# Adding walker energy to decay rate

Plotted the Morse-oscillator results today: one bond coordinate, no rotation, well depth $D$. The curves come from the exact formulas for diffusion Monte Carlo without a guiding function, in the limit of a vanishing time step.

The two axes come from different measurements. For the horizontal one, I average the potential over the walkers as they stand. They are spread like the ground-state wavefunction $\psi_0$, and for that density the average potential is the full ground-state energy $E_0$.

For the vertical one, I weight old walker positions by their number of surviving descendants and watch the mean bond elongation settle to its true value. The late error dies exponentially. With $\hbar=1$, its rate is an energy too, so I can add the two.

What caught my eye is the right-hand side of each curve: it's ruler-straight. I took several points on the straight part of $D=50$ and added their two coordinates. The sum stays put, and the place where the line lands on the horizontal axis says what it is.

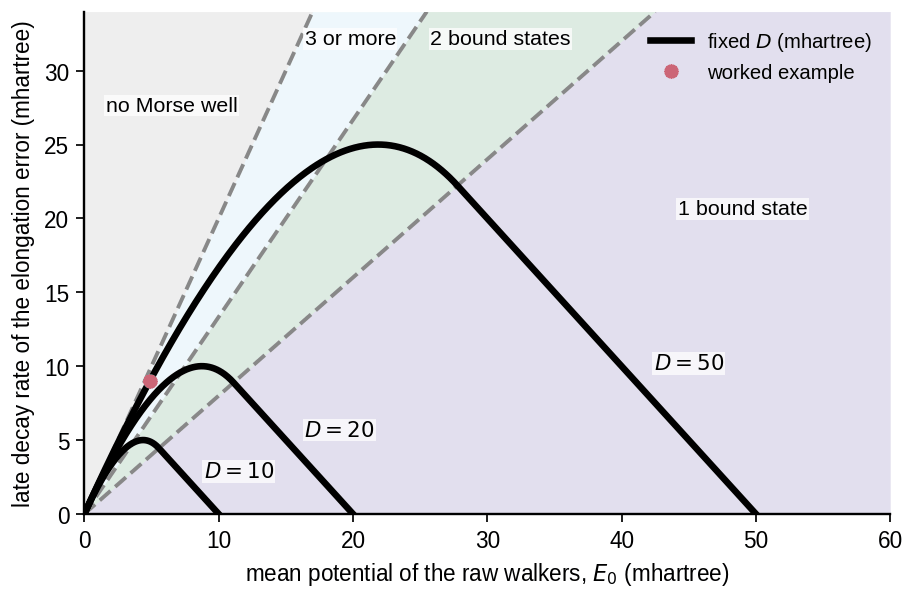

Possible explanation: the error fades at the energy difference between the ground state and the next state up. In the lavender region there is no second bound state, so the next thing up is the free, broken bond, which starts at energy $D$. Then

$$\text{rate}=D-E_0 .$$

If that's right, the sum should fall short of $D$ once a second bound state exists, because the next level, $E_1$, now lies below the edge. The shortfall would be that level's binding energy:

$$D-(E_0+\text{rate})=D-E_1 .$$

Try it at the top of the $D=50$ curve, inside the green region (all in mhartree):

$$50-(22+25)=3 .$$

So the first excited state is held by only about 3. Further left, where the same curve passes from green to light blue:

$$50-(18+24)=8 .$$

It is bound more tightly there, as it should be with a third level about to appear above it.

Now the sharper test. The shortfall has to vanish exactly where the second bound state is lost. I followed the curve to the dashed line between green and lavender and added the coordinates there: about $28+22$. Nothing missing.

The Morse formula also explains why there's no kink at that crossing. With $a$ the range parameter of the well, $m$ the reduced mass and $\lambda=\sqrt{2mD}/a$, the binding energy is

$$D-E_1=D\left(1-\frac{3}{2\lambda}\right)^2 .$$

It reaches zero with zero slope, so the curve joins the straight line smoothly.

To keep: in the lavender region, a mean potential and a decay time together give the well depth. With two or more bound states and $D$ known, the same sum gives the binding energy of an excited state, though the walkers settled into the ground state.